# Nuclear stopping lost to a soft-collision cut-off

## Statement

An ion of mass $M_1$ and kinetic energy $E$ moves through target atoms of mass $M_2$ and number density $N$. A collision transfers the energy $T$ to an atom, with the power cross-section

$$d\sigma = A\,T^{-1-m}\,dT,\qquad 0<T\le T_{\max},\qquad 0<m<1 .$$

A trajectory calculation omits every collision with $T<T_c$, where $T_c\le T_{\max}$. The fractions removed from the nuclear stopping ($k=1$) and from the energy-loss variance per unit length ($k=2$) are

$$\boxed{f_k=\tau^{\,k-m}},\qquad \tau=\frac{T_c}{T_{\max}},\qquad T_{\max}=\gamma E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.$$

Hence $f_2=\tau f_1$: the variance loses a smaller fraction than the mean whenever $\tau<1$.

**Premises.** Collisions are elastic, non-relativistic, statistically independent and Poisson distributed along the path. Target atoms are free and initially at rest. Stopping is counted as a positive mean energy loss per unit path length, evaluated at fixed $E$. Electronic energy loss is outside both fractions.

## Numbers for boron in silicon

The model takes 100 keV B⁺ with $M_1=$ 11.009 amu, silicon atoms with $M_2=$ 27.977 amu, $T_c=$ 1 eV and an assumed exponent $m=$ 0.5, held fixed at all energies. A tolerance $\eta=$ 0.01 on $f_1$ is prescribed.

| Quantity | Value |
|---|---|
| Kinematic factor $\gamma$ | 0.811 |
| Largest transfer $T_{\max}$ | 81.1 keV |
| Reduced cut-off $\tau$ | 1.23 × 10⁻⁵ |
| Stopping fraction lost $f_1$ | 0.00351 |
| Variance fraction lost $f_2$ | 4.33 × 10⁻⁸ |
| Cut-off giving $f_1=\eta$ at the stated $E$ | 8.11 eV |
| Ion energy giving $f_1=\eta$ at the stated $T_c$ | 12.3 keV |
| Ion energy giving $f_1=1/2$ | 4.93 eV |
| Ion energy at which all transfers are omitted | 1.23 eV |

## Dimensional analysis

The coefficient $A$ has the dimension area × energy$^m$. Stopping and variance are linear in $NA$, whose dimension is energy$^m$/length. No other variable in the fractions contains a length, so $NA$ cannot enter a dimensionless ratio. What remains is a function of $T_c/T_{\max}$ and $m$. The two masses and the ion energy act through $T_{\max}$ alone.

The absolute stopping needs one more premise. With $A=CE^{-m}$ and $C$ independent of $E$, the full and the lost stopping are

$$S=\frac{NC\gamma^{1-m}}{1-m}E^{1-2m},\qquad S_{\rm lost}=\frac{NC\,T_c^{1-m}}{1-m}E^{-m}.$$

At $m=1/2$ the full stopping is independent of energy, while the lost part grows as $E^{-1/2}$ during slowing-down.

## Limiting regimes

Write $p=k-m$, $\Lambda=\ln(1/\tau)$ and $\mu=M_1/M_2$. Each row varies one parameter and keeps $\tau\le1$.

| Regime | Fraction lost, with leading correction |
|---|---|
| $T_c\to0$ | $f_k=\tau^p$; the retained fraction is $1-\tau^p$ |
| $T_c=(1-\delta)T_{\max}$, $\delta\to0$ | $1-p\delta+\tfrac12p(p-1)\delta^2+\dots$ |
| $E\to\infty$ | $(T_c/\gamma)^pE^{-p}$; the retained fraction is one minus this term |
| $E=(1+x)T_c/\gamma$, $x\to0^+$ | $1-px+\tfrac12p(p+1)x^2-\dots$ |
| $m\to0$ | $\tau^k(1+m\Lambda+\dots)$ |
| $m=1-\varepsilon$, $\varepsilon\to0$ | $\tau^{k-1}(1-\varepsilon\Lambda+\dots)$ |
| Light ion, $\mu\ll1$ | $\left(\dfrac{T_c}{4\mu E}\right)^p(1+2p\mu+\dots)$ |
| Heavy ion, $\mu\gg1$ | $\left(\dfrac{\mu T_c}{4E}\right)^p(1+2p/\mu+\dots)$ |
| Nearly equal masses | $\left(\dfrac{T_c}{E}\right)^p\left[1+\tfrac p4(\ln\mu)^2+\dots\right]$ |

As $m\to1$ at fixed $\tau<1$, $f_1\to1$ but $f_2\to\tau$. The soft collisions then carry the mean loss, while the variance retains a contribution from hard collisions.

## Crossovers

**Cut-off and energy.** Half of the quantity is lost at $\tau=2^{-1/(k-m)}$. For $m=1/2$ this is $\tau=1/4$ for the stopping and $\tau=2^{-2/3}$ for the variance. At fixed $T_c$, the corresponding ion energy is $2^{1/(k-m)}T_c/\gamma$. For $E\le T_c/\gamma$, every transfer is omitted and $f_k=1$.

The fraction lost, $f_k$, is plotted against the ion energy for boron in silicon, with $T_c=$ 1 eV and $m=$ 0.5 held fixed. Both curves leave the plateau $f_k=1$ at $E=T_c/\gamma$, and the variance fraction then falls more steeply than the stopping fraction. The stopping fraction meets the tolerance $\eta=$ 0.01 only at 12.3 keV and stays below it at higher energies.

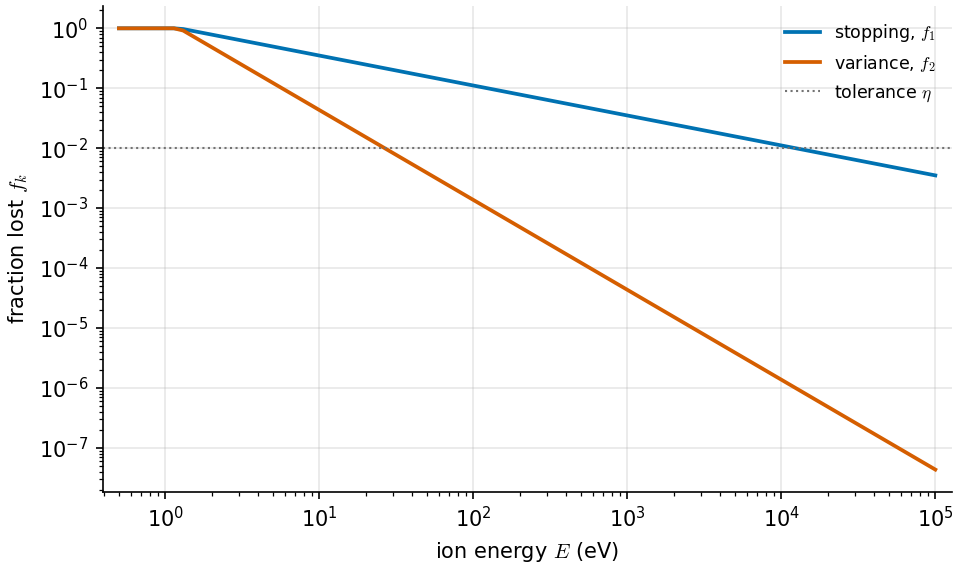

**Exponent.** The expansions in $m$ and $1-m$ require $m\Lambda\ll1$ and $(1-m)\Lambda\ll1$. Their crossover points are $m=1/\Lambda$ and $m=1-1/\Lambda$, here 0.0885 and 0.912. The assumed exponent lies between them, so the full power is used.

**Mass ratio.** The leading forms $\gamma=4\mu$ and $\gamma=4/\mu$ meet the equal-mass value $\gamma=1$ at $\mu=1/4$ and $\mu=4$. Boron in silicon has $\mu=$ 0.394, between these points.

**Collision count.** Let $\ell=T_{\max}/S$, with $S$ held at its value at $E$. The mean number of retained collisions in $\ell$ is

$$\nu=\frac{1-m}{m}\left(\tau^{-m}-1\right).$$

Lowering $T_c$ therefore reduces the loss as $T_c^{1-m}$ but makes the count diverge as $T_c^{-m}$. For $m=1/2$, $f_1(\nu+1)=1$: dividing $T_c$ by 4 halves the lost stopping and doubles $\nu+1$. The stated case gives $\nu=$ 284.

## Proofs

**Largest transfer.** In a head-on elastic collision, momentum and energy conservation give the ion's final velocity as $(M_1-M_2)/(M_1+M_2)$ times its initial velocity. Its energy loss is

$$T_{\max}=E\left[1-\left(\frac{M_1-M_2}{M_1+M_2}\right)^2\right]=\gamma E.$$

For other impact parameters, $T=\gamma E\sin^2(\theta/2)$, where $\theta$ is the centre-of-mass scattering angle, so $T\le\gamma E$.

**Mean and variance.** In a path element $dx$, the number of transfers between $T$ and $T+dT$ is Poisson distributed with mean and variance $N\,d\sigma\,dx$. Each contributes the loss $T$. Summing independent contributions gives the mean $N\,dx\int T\,d\sigma$ and the variance $N\,dx\int T^2\,d\sigma$. Both are covered by

$$Q_k(b)=N\int_0^bT^k\,d\sigma
=NA\int_0^bT^{k-1-m}\,dT
=\frac{NA\,b^{k-m}}{k-m}.$$

The lower limit converges because $k-m>0$. Therefore

$$f_k=\frac{Q_k(T_c)}{Q_k(T_{\max})}=\left(\frac{T_c}{T_{\max}}\right)^{k-m}.$$

**Expansions.** The two threshold rows are the binomial series of $(1-\delta)^p$ and $(1+x)^{-p}$. The exponent rows follow from

$$\tau^{k-m}=\tau^ke^{m\Lambda},\qquad
\tau^{k-1+\varepsilon}=\tau^{k-1}e^{-\varepsilon\Lambda}.$$

For the masses, $\gamma=4\mu/(1+\mu)^2$. Hence $\gamma^{-p}=(4\mu)^{-p}(1+\mu)^{2p}$, which gives the light-ion row. The symmetry $\mu\to1/\mu$ gives the heavy-ion row. Near equality, $\gamma^{-p}=\cosh^{2p}(\tfrac12\ln\mu)$ gives the quadratic correction.

**Count.** The retained collision rate per unit length is

$$N\int_{T_c}^{T_{\max}}d\sigma
=\frac{NA}{m}\left(T_c^{-m}-T_{\max}^{-m}\right).$$

Multiplication by $\ell=T_{\max}/Q_1(T_{\max})$ yields $\nu$.

**Restoring the mean.** Adding a continuous loss $f_1S$ per unit length restores the full mean stopping at the given energy. This added loss is deterministic and has zero variance, so the fractional variance deficit remains $f_2$.